\appendix
\section{Independent-boson line shape and zero-phonon weight}
\label{app:ib}

\subsection{Premises and conventions}

An emitter with ground state $|g\rangle$ and excited state $|e\rangle$ sits at $\mathbf r_0$ in a solid whose vibrational modes have frequencies $\omega_k>0$ and boson operators obeying $[b_k,b_l^\dagger]=\delta_{kl}$. Frequencies are angular, and $\sigma=|g\rangle\langle e|$ is the lowering operator. The results hold under five premises.

(i) The lattice is harmonic, with the same normal modes and frequencies in both electronic states. Excitation adds an energy linear in the mode coordinates, and the phonons induce no transitions between $|g\rangle$ and $|e\rangle$. The Hamiltonian is therefore $H=H_g|g\rangle\langle g|+H_e|e\rangle\langle e|$, with
\begin{equation}
H_g=\sum_k\hbar\omega_k b_k^\dagger b_k ,\qquad
H_e=\hbar\omega_0+H_g+\hbar\sum_k g_k\,(b_k+b_k^\dagger).
\label{eq:ib-H}
\end{equation}
The couplings $g_k$ are real, and $\hbar\omega_0$ is the electronic excitation energy at the equilibrium geometry of the ground state.

(ii) The dipole operator is $\mathbf d\,(\sigma+\sigma^\dagger)$, with a real vector $\mathbf d$ that does not depend on the lattice coordinates (Condon approximation).

(iii) Before an optical transition the lattice is in equilibrium at temperature $T$ with the Hamiltonian of the initial electronic state. With $\beta=1/k_BT$, its density operator is $\rho_g\propto e^{-\beta H_g}$ for absorption and $\rho_e\propto e^{-\beta H_e}$ for emission.

(iv) The coupling to light is weak and is treated by Fermi's golden rule in the dipole and rotating-wave approximations. For emission the field starts in the vacuum state of a linear, passive, reciprocal environment, whose degrees of freedom are independent of the $b_k$.

(v) The modes form a continuum, in the sense that the spectral density
\begin{equation}
J(\omega)=\sum_k g_k^2\,\delta(\omega-\omega_k)
\label{eq:ib-J}
\end{equation}
goes over into an ordinary function with no delta peaks. It decays faster than any power at large $\omega$ and satisfies
\begin{equation}
\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\coth\frac{\beta\hbar\omega}{2}<\infty .
\label{eq:ib-cond}
\end{equation}
Definition \eqref{eq:ib-J} contains no factor of $\pi$ and gives $J$ the dimension of a frequency. For $J\propto\omega^s$ at small $\omega$, condition \eqref{eq:ib-cond} requires $s>1$ at $T=0$. At $T>0$ it requires $s>2$, because the hyperbolic cotangent then behaves as $2/\beta\hbar\omega$. The algebra below is done for discrete modes, and the continuum limit is taken in the resulting sums.

\subsection{Polaron transformation and shift}

Introduce the dimensionless displacements $\lambda_k=g_k/\omega_k$ and the unitary operators
\begin{equation}
D_k(z)=\exp\bigl(z\,b_k^\dagger-z^*b_k\bigr),\qquad D=\prod_k D_k(\lambda_k).
\label{eq:ib-D}
\end{equation}
The commutator of $b_k$ with the exponent of $D_k(z)$ is the number $z$. The expansion in nested commutators therefore stops after its first-order term, and $D^\dagger b_kD=b_k+\lambda_k$. Applied to $H_g$, this gives
\begin{equation}
\begin{aligned}
D^\dagger H_gD&=\sum_k\hbar\omega_k(b_k^\dagger+\lambda_k)(b_k+\lambda_k)\\
&=H_g+\hbar\sum_k g_k(b_k+b_k^\dagger)+\hbar\sum_k\frac{g_k^2}{\omega_k}.
\end{aligned}
\label{eq:ib-DHD}
\end{equation}
The term linear in the mode operators is the coupling in Eq.~\eqref{eq:ib-H}, so that
\begin{equation}
H_e=\hbar\omega_z+D^\dagger H_gD,\qquad
\omega_z=\omega_0-\Delta,\qquad
\Delta=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega}.
\label{eq:ib-shift}
\end{equation}
The spectrum of $H_e$ is thus that of $H_g$ raised by $\hbar\omega_z$. A transition between eigenstates with the same set of occupation numbers has the zero-phonon frequency $\omega_z$, which is taken to be positive. The polaron shift is $\omega_z-\omega_0=-\Delta$. It lowers the transition frequency, and it is independent of temperature because Eq.~\eqref{eq:ib-shift} is an operator identity. The constant $\hbar\omega_z$ cancels from the normalised thermal state, which leaves
\begin{equation}
\rho_e=D^\dagger\rho_gD .
\label{eq:ib-rho}
\end{equation}

\subsection{Dipole correlation function}

Since $H$ is diagonal in the electronic states, the lowering operator in the Heisenberg picture is $\sigma(t)=\sigma\,e^{iH_gt/\hbar}e^{-iH_et/\hbar}$. The correlation function for absorption, evaluated with the emitter in $|g\rangle$, and that for emission, evaluated with the emitter in $|e\rangle$, are then traces over the lattice:
\begin{equation}
\begin{aligned}
C_{\rm abs}(t)&=\langle\sigma(t)\sigma^\dagger(0)\rangle
=\mathrm{Tr}\bigl[\rho_g\,e^{iH_gt/\hbar}e^{-iH_et/\hbar}\bigr],\\
C_{\rm em}(t)&=\langle\sigma^\dagger(t)\sigma(0)\rangle
=\mathrm{Tr}\bigl[\rho_e\,e^{iH_et/\hbar}e^{-iH_gt/\hbar}\bigr].
\end{aligned}
\label{eq:ib-Cdef}
\end{equation}
Write $D(t)=e^{iH_gt/\hbar}De^{-iH_gt/\hbar}$ and $\langle X\rangle_g=\mathrm{Tr}[\rho_gX]$. Inserting Eqs.~\eqref{eq:ib-shift} and \eqref{eq:ib-rho}, and using $DD^\dagger=1$ and the cyclic property of the trace, gives
\begin{equation}
C_{\rm abs}(t)=e^{-i\omega_zt}\langle D^\dagger(t)D\rangle_g ,\qquad
C_{\rm em}(t)=e^{i\omega_zt}\langle D(t)D^\dagger\rangle_g .
\label{eq:ib-CD}
\end{equation}
Both averages factorise over the modes, because $\rho_g$ and $D$ do. Free evolution turns $b_k^\dagger$ into $b_k^\dagger e^{i\omega_kt}$, so mode $k$ contributes the factor $D_k(\lambda_ke^{i\omega_kt})$ to $D(t)$.

Consider one mode and drop its index. The exponents of $D(z)$ and $D(z')$ have the commutator $zz'^*-z^*z'=2i\,\mathrm{Im}(zz'^*)$. For operators whose commutator is a number, the Baker--Campbell--Hausdorff formula reads $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. With $z=\lambda e^{i\omega t}$ and $z'=-\lambda$ it yields
\begin{equation}
D(\lambda e^{i\omega t})\,D(-\lambda)
=e^{-i\lambda^2\sin\omega t}\,D\bigl(\lambda[e^{i\omega t}-1]\bigr).
\label{eq:ib-comp}
\end{equation}

The thermal average of a single displacement follows from its normally ordered form, $D(z)=e^{-|z|^2/2}e^{zb^\dagger}e^{-z^*b}$, which is a consequence of the same formula. The thermal state is diagonal in the number basis, with probabilities $(1-q)q^n$ and $q=e^{-\beta\hbar\omega}$. Terms with unequal powers of $b^\dagger$ and $b$ therefore average to zero. For equal powers, differentiating the geometric series $m$ times gives
\begin{equation}
\langle b^{\dagger m}b^m\rangle_g
=(1-q)\sum_{n\ge m}\frac{n!}{(n-m)!}\,q^n
=m!\,\bar n^m,\qquad
\bar n=\frac{1}{e^{\beta\hbar\omega}-1}.
\label{eq:ib-mom}
\end{equation}
The double power series of the normally ordered operator reduces to a single one,
\begin{equation}
\langle D(z)\rangle_g
=e^{-|z|^2/2}\sum_{m=0}^\infty\frac{(-|z|^2)^m}{(m!)^2}\,m!\,\bar n^m
=e^{-|z|^2(\bar n+1/2)} .
\label{eq:ib-avg}
\end{equation}
The displacement on the right of Eq.~\eqref{eq:ib-comp} has squared modulus $2\lambda^2(1-\cos\omega t)$. The contribution of one mode is hence
\begin{equation}
\langle D(\lambda e^{i\omega t})D(-\lambda)\rangle_g
=\exp\bigl\{\lambda^2\bigl[(2\bar n+1)(\cos\omega t-1)-i\sin\omega t\bigr]\bigr\}.
\label{eq:ib-one}
\end{equation}
This expression is even in $\lambda$. Reversing the sign of every $\lambda_k$ exchanges $D$ and $D^\dagger$, so the two averages in Eq.~\eqref{eq:ib-CD} are equal. Their common value $K(t)$ is the product of the factors \eqref{eq:ib-one} over all modes. With $2\bar n+1=\coth(\beta\hbar\omega/2)$, and with Eq.~\eqref{eq:ib-J} to convert the sum in the exponent into an integral,
\begin{equation}
\begin{gathered}
C_{\rm abs}(t)=e^{-i\omega_zt}K(t),\qquad C_{\rm em}(t)=e^{i\omega_zt}K(t),\\
K(t)=\exp[\phi(t)-\phi(0)],
\end{gathered}
\label{eq:ib-K}
\end{equation}
where
\begin{equation}
\phi(t)=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}
\left[\coth\frac{\hbar\omega}{2k_BT}\,\cos\omega t-i\sin\omega t\right].
\label{eq:ib-phi}
\end{equation}
No expansion in $g_k$ has been made, so Eqs.~\eqref{eq:ib-K} and \eqref{eq:ib-phi} hold at any strength of the phonon coupling within premises (i)--(v).

\subsection{Line shape and zero-phonon weight}

Define the line shape by the Fourier pair
\begin{equation}
P(\nu)=\frac{1}{2\pi}\int_{-\infty}^\infty dt\,e^{i\nu t}K(t),\qquad
K(t)=\int_{-\infty}^\infty d\nu\,e^{-i\nu t}P(\nu).
\label{eq:ib-P}
\end{equation}
It has unit area because $K(0)=1$. The bracket in Eq.~\eqref{eq:ib-phi} equals $(\bar n+1)e^{-i\omega t}+\bar n\,e^{i\omega t}$, so that
\begin{equation}
\phi(t)=\int_{-\infty}^\infty d\nu\,f(\nu)\,e^{-i\nu t},\qquad
f(\nu)=\frac{J(|\nu|)}{\nu^2}\bigl[\bar n(|\nu|)+\Theta(\nu)\bigr],
\label{eq:ib-f}
\end{equation}
with $\Theta$ the unit step function. Positive $\nu$ corresponds to the creation of a phonon and negative $\nu$ to the removal of one; $\hbar\nu$ is the vibrational energy given to the lattice. The function $f$ is non-negative, and its area $\phi(0)$ is finite by Eq.~\eqref{eq:ib-cond}.

Expand $e^{\phi(t)}$ in powers of $\phi(t)$. By the convolution theorem, $\phi(t)^m$ is the transform of the $m$-fold convolution $f^{*m}$, with $f^{*1}=f$, and the constant term is the transform of $\delta(\nu)$. Thus
\begin{equation}
P(\nu)=e^{-\phi(0)}\left[\delta(\nu)+\sum_{m=1}^\infty\frac{f^{*m}(\nu)}{m!}\right].
\label{eq:ib-series}
\end{equation}
Each $f^{*m}$ is a non-negative integrable function of area $\phi(0)^m$. The sum is therefore itself an integrable function, of area $e^{\phi(0)}-1$, and it places no finite weight at any single frequency. It forms the phonon sideband. The delta function is the zero-phonon line, and its weight is
\begin{equation}
B^2=e^{-\phi(0)}
=\exp\left[-\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\coth\frac{\hbar\omega}{2k_BT}\right].
\label{eq:ib-B}
\end{equation}
The sideband carries the remainder $1-B^2$.

The quantity $B$ is the thermal mean of the displacement operator: Eq.~\eqref{eq:ib-avg}, taken at $z=\lambda_k$ and multiplied over the modes, gives $\langle D\rangle_g=e^{-\phi(0)/2}=B$. Since $f$ is integrable, the Riemann--Lebesgue lemma gives $\phi(t)\to0$ as $t\to\infty$. The correlation $K(t)$ therefore falls from unity to the plateau $\langle D\rangle_g\langle D^\dagger\rangle_g=B^2$, and the linear coupling gives the zero-phonon line no width. The hyperbolic cotangent in Eq.~\eqref{eq:ib-B} grows with $T$ at every frequency, so heating transfers weight from this line to the sideband.

The continuum premise enters in the identification of $B^2$ with the weight at $\nu=0$. For one discrete mode, $e^{\phi(t)}$ is the product of the exponentials of $\lambda^2(\bar n+1)e^{-i\omega t}$ and $\lambda^2\bar n\,e^{i\omega t}$. Terms of equal order in their two series are independent of time, and the weight at $\nu=0$ becomes
\begin{equation}
e^{-\phi(0)}\sum_{m=0}^\infty\frac{[\lambda^4\bar n(\bar n+1)]^m}{(m!)^2}
=e^{-\phi(0)}I_0\Bigl(2\lambda^2\sqrt{\bar n(\bar n+1)}\Bigr),
\label{eq:ib-discrete}
\end{equation}
where $I_0$ is the modified Bessel function. This equals $e^{-\phi(0)}$ at $T=0$ and exceeds it at $T>0$.

At $T=0$ the function $f$ vanishes for $\nu<0$, and the $m$th term of Eq.~\eqref{eq:ib-series} describes the creation of $m$ phonons. Its weight is
\begin{equation}
W_m=e^{-S}\frac{S^m}{m!},\qquad
S=\sum_k\lambda_k^2=\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}.
\label{eq:ib-S}
\end{equation}
The Huang--Rhys factor $S$, defined here as the zero-temperature value of $\phi(0)$, is the mean of this Poisson distribution, and $B^2=W_0=e^{-S}$.

The cumulants $\kappa_m$ of $P$ are defined by $\ln K(t)=\sum_{m\ge1}\kappa_m(-it)^m/m!$. Since $\ln K=\int d\nu\,f(\nu)(e^{-i\nu t}-1)$, they are the moments of $f$. The terms in $\bar n$ cancel between positive and negative $\nu$ for odd $m$ and add for even $m$, which gives
\begin{equation}
\kappa_1=\Delta,\qquad
\kappa_2=\int_0^\infty d\omega\,J(\omega)\coth\frac{\hbar\omega}{2k_BT},\qquad
\kappa_3=\int_0^\infty d\omega\,\omega J(\omega).
\label{eq:ib-cum}
\end{equation}
These are the mean, the variance and the third central moment of the whole line shape, zero-phonon line included.

\subsection{Absorption and emission spectra}

The golden-rule rate for a perturbation $V$ is $\hbar^{-2}\int dt\,\langle V^\dagger(t)V(0)\rangle$, with the integral over all times and the average over the initial state. For a classical field $\mathbf E_0\cos\omega t$ the absorbing term is $V=-\tfrac12\mathbf d\cdot\mathbf E_0\,\sigma^\dagger e^{-i\omega t}$. Equations~\eqref{eq:ib-K} and \eqref{eq:ib-P} then give
\begin{equation}
\Gamma_{\rm abs}(\omega)
=\frac{(\mathbf d\cdot\mathbf E_0)^2}{4\hbar^2}\int dt\,e^{i\omega t}C_{\rm abs}(t)
=\frac{\pi(\mathbf d\cdot\mathbf E_0)^2}{2\hbar^2}\,P(\omega-\omega_z).
\label{eq:ib-abs}
\end{equation}

For emission $V=-\sigma\,\mathbf d\cdot\hat{\mathbf E}(\mathbf r_0)$. Under premise (iv), the fluctuation--dissipation theorem expresses the vacuum correlation of the field through the Green tensor $\mathsf G$ of the environment:
\begin{equation}
\begin{gathered}
\frac{1}{\hbar^2}\bigl\langle\mathbf d\cdot\hat{\mathbf E}(t)\;\mathbf d\cdot\hat{\mathbf E}(0)\bigr\rangle
=\int_0^\infty\frac{d\omega}{2\pi}\,\gamma(\omega)\,e^{-i\omega t},\\
\gamma(\omega)=\frac{2\omega^2}{\hbar\varepsilon_0c^2}\,
\mathbf d\cdot\mathrm{Im}\,\mathsf G(\mathbf r_0,\mathbf r_0,\omega)\cdot\mathbf d .
\end{gathered}
\label{eq:ib-gamma}
\end{equation}
SI units are used, and for a non-magnetic medium $\mathsf G$ is the retarded solution of $[\nabla\times\nabla\times{}-\varepsilon\omega^2/c^2]\,\mathsf G=\mathsf 1\,\delta(\mathbf r-\mathbf r')$. The function $\gamma(\omega)$, taken to be finite and continuous, is the decay rate of an emitter of frequency $\omega$ without phonon coupling. The initial state is a product of emitter and field states, so the two correlation functions multiply, and the time integral gives
\begin{equation}
\Gamma=\int_0^\infty\frac{d\omega}{2\pi}\,\gamma(\omega)\int dt\,e^{-i\omega t}C_{\rm em}(t)
=\int_0^\infty d\omega\,\gamma(\omega)\,P(\omega_z-\omega).
\label{eq:ib-em}
\end{equation}
The last integrand is the decay rate per unit frequency; in a lossless environment it is the rate of photon emission per unit frequency. The line shapes $P(\omega-\omega_z)$ and $P(\omega_z-\omega)$ are mirror images about $\omega_z$. By Eq.~\eqref{eq:ib-cum} their centroids, taken over the whole frequency axis, lie at $\omega_z+\Delta=\omega_0$ and $\omega_z-\Delta$, separated by the Stokes shift $2\Delta$.

Inserting Eq.~\eqref{eq:ib-series} into Eq.~\eqref{eq:ib-em} gives the fraction of all decays that take place in the zero-phonon line,
\begin{equation}
\eta=B^2\,\frac{\gamma(\omega_z)}{\Gamma}.
\label{eq:ib-eta}
\end{equation}
It equals $B^2$ when $\gamma(\omega_z)$ coincides with the average $\Gamma$ of $\gamma$ over the line shape. An environment that raises $\gamma(\omega_z)$ relative to this average raises $\eta$, while $B^2$ remains fixed by $J$ and $T$.

\subsection{Cubic spectral density with Gaussian cut-off}

Let
\begin{equation}
J(\omega)=\alpha\,\omega^3e^{-\omega^2/\omega_c^2},
\label{eq:ib-cubic}
\end{equation}
where $\alpha$ has the dimension of a time squared. This form satisfies premise (v) at every temperature. Substitute $x=\omega/\omega_c$. The integrals $\int_0^\infty x^pe^{-x^2}dx$ equal $\sqrt\pi/2$, $1/2$, $\sqrt\pi/4$, $1/2$ and $3\sqrt\pi/8$ for $p=0,1,2,3,4$. Equations~\eqref{eq:ib-S}, \eqref{eq:ib-B} and \eqref{eq:ib-shift} become
\begin{equation}
S=\frac{\alpha\omega_c^2}{2},\qquad
B^2\big|_{T=0}=e^{-\alpha\omega_c^2/2},\qquad
\Delta=\frac{\sqrt\pi}{4}\alpha\omega_c^3=\frac{\sqrt\pi}{2}S\omega_c .
\label{eq:ib-closed}
\end{equation}
Equation~\eqref{eq:ib-cum} gives $\kappa_2=S\omega_c^2$ at $T=0$, and $\kappa_3=\tfrac34\sqrt\pi\,S\omega_c^3$.

At finite temperature, with $\theta=k_BT/\hbar\omega_c$,
\begin{equation}
\begin{aligned}
\phi(0)&=2S\int_0^\infty dx\,x\,e^{-x^2}\coth\frac{x}{2\theta}
=S+4S\int_0^\infty dx\,\frac{x\,e^{-x^2}}{e^{x/\theta}-1},\\
\kappa_2&=2S\omega_c^2\int_0^\infty dx\,x^3e^{-x^2}\coth\frac{x}{2\theta}.
\end{aligned}
\label{eq:ib-T}
\end{equation}
In the second form of $\phi(0)$ use $1-x^2\le e^{-x^2}\le1$. The integrals of $x/(e^{x/\theta}-1)$ and $x^3/(e^{x/\theta}-1)$ are $\pi^2\theta^2/6$ and $\pi^4\theta^4/15$, so
\begin{equation}
\frac{2\pi^2}{3}S\theta^2\left(1-\frac{2\pi^2}{5}\theta^2\right)
\le\phi(0)-S\le\frac{2\pi^2}{3}S\theta^2 .
\label{eq:ib-low}
\end{equation}
For $\theta\ll1$ the thermal part of $-\ln B^2$ therefore approaches $(\pi^2/3)\,\alpha\,(k_BT/\hbar)^2$, which does not contain the cut-off. In the first form of $\phi(0)$ use $1/y\le\coth y\le1/y+y/3$, which follows for $y>0$ from $\coth y=1/y+\sum_{m\ge1}2y/(y^2+m^2\pi^2)$. The result is
\begin{equation}
2\sqrt\pi\,S\theta\le\phi(0)\le2\sqrt\pi\,S\theta+\frac{\sqrt\pi\,S}{12\,\theta},
\label{eq:ib-high}
\end{equation}
so that for $\theta\gg1$ the zero-phonon weight falls exponentially with $T$.

To evaluate $\eta$, take a homogeneous, lossless, non-dispersive host. There $\mathrm{Im}\,\mathsf G(\mathbf r_0,\mathbf r_0,\omega)\propto\omega$, and hence $\gamma\propto\omega^3$. By Eq.~\eqref{eq:ib-em}, $\Gamma/\gamma(\omega_z)$ is the integral of $(1-\nu/\omega_z)^3P(\nu)$ over $\nu<\omega_z$. Extend this integral to all $\nu$, expand the cube about the mean $\nu=\Delta$, and compensate for the added range:
\begin{equation}
\begin{gathered}
\frac{\Gamma}{\gamma(\omega_z)}=M+R,\qquad
R=\int_{\omega_z}^\infty d\nu\left(\frac{\nu}{\omega_z}-1\right)^3P(\nu),\\
M=\left(1-\frac{\Delta}{\omega_z}\right)^3
+3\left(1-\frac{\Delta}{\omega_z}\right)\frac{\kappa_2}{\omega_z^2}
-\frac{\kappa_3}{\omega_z^3}.
\end{gathered}
\label{eq:ib-M}
\end{equation}
The remainder is bounded by means of $y^3\le6e^y$, with $y=(\nu-\omega_z)/\omega_c\ge0$. The exponential moment of a convolution is the product of those of its factors, so Eq.~\eqref{eq:ib-series} gives $\int d\nu\,e^{\nu/\omega_c}P=\exp\int d\nu\,(e^{\nu/\omega_c}-1)f$. At $T=0$ the exponent is $2S\int_0^\infty x\,e^{-x^2}(e^x-1)\,dx$, which integration by parts turns into $S\int_0^\infty e^{x-x^2}dx$. Completing the square leads to
\begin{equation}
0\le R\le6\left(\frac{\omega_c}{\omega_z}\right)^3
\exp\left[-\frac{\omega_z}{\omega_c}
+\frac{\sqrt\pi}{2}\,S\,e^{1/4}\Bigl(1+\mathrm{erf}\,\tfrac12\Bigr)\right].
\label{eq:ib-R}
\end{equation}

\subsection{Numerical illustration: a model nitrogen-vacancy centre}

Consider a model of a nitrogen-vacancy centre, treated as a point defect in a wide-gap semiconductor with the spectral density \eqref{eq:ib-cubic}. Its parameters are an assumed Huang--Rhys factor $S=3.5$, an assumed cut-off energy $\hbar\omega_c=70$~meV and an assumed zero-phonon energy $\hbar\omega_z=2$~eV. All numbers that follow are properties of this model.

Equation~\eqref{eq:ib-closed} gives $\alpha=619$~fs$^2$ and a polaron shift of $-\hbar\Delta=-217$~meV. The centroids of the absorption and emission line shapes lie at 2.22~eV and 1.78~eV, and the Stokes shift is 434~meV. At $T=0$ the zero-phonon weight is $B^2=3.02\,\%$. By Eq.~\eqref{eq:ib-S}, the terms with one, two, three and four phonons carry 10.6\,\%, 18.5\,\%, 21.6\,\% and 18.9\,\% of the line shape. Since $W_m/W_{m-1}=S/m$, the three-phonon term is the largest.

Quadrature of Eq.~\eqref{eq:ib-T} gives the zero-phonon weight and the root-mean-square width $\hbar\sqrt{\kappa_2}$ at finite temperature:
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\theta$ & $\phi(0)$ & $B^2$ (\%) & $\hbar\sqrt{\kappa_2}$ (meV)\\
\hline
0 & 0 & 3.500 & 3.02 & 131\\
100 & 0.123 & 3.831 & 2.17 & 131\\
200 & 0.246 & 4.671 & 0.936 & 134\\
300 & 0.369 & 5.796 & 0.304 & 140\\
\hline
\end{tabular}
\end{center}
At 100~K, Eq.~\eqref{eq:ib-low} confines $\phi(0)$ between 3.828 and 3.849. At 300~K, Eq.~\eqref{eq:ib-high} confines it between 4.582 and 5.982. Both intervals contain the tabulated values. Between $T=0$ and 300~K the zero-phonon weight falls by a factor of 9.9, while the width grows by a factor of 1.07.

Temperature is varied continuously in the figure, which compares $\phi(0)=-\ln B^2$ from Eq.~\eqref{eq:ib-T} with the low-temperature bounds \eqref{eq:ib-low} and the high-temperature bounds \eqref{eq:ib-high}, for $S=3.5$ and $\hbar\omega_c=70$~meV. The exponent first rises quadratically above $S$, closely confined by the low-temperature pair. On further heating that pair spreads apart, and $\phi(0)$ approaches the upper high-temperature bound and grows almost linearly, so that the zero-phonon weight falls nearly exponentially with $T$.

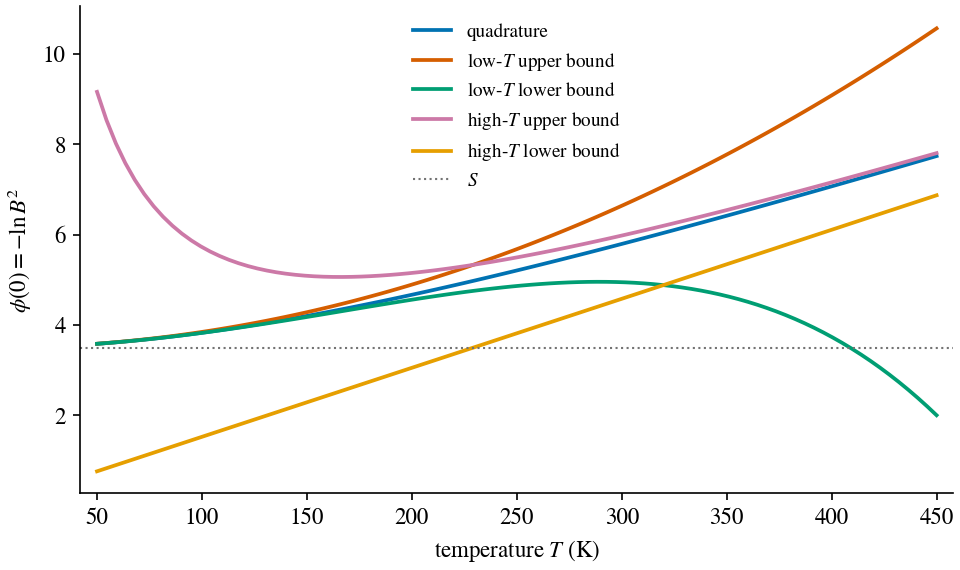

For emission into a homogeneous, lossless, non-dispersive host at $T=0$, Eq.~\eqref{eq:ib-M} gives $M=0.720$, and the upper bound \eqref{eq:ib-R} on $R$ is $4.3 \times 10^{-14}$, too small to affect the figures quoted. Equation~\eqref{eq:ib-eta} then yields a zero-phonon photon fraction $\eta=B^2/M=4.20\,\%$. It exceeds the weight $B^2=3.02\,\%$ because the whole emission sideband lies below $\omega_z$, where $\gamma(\omega)$ is smaller than at the zero-phonon line.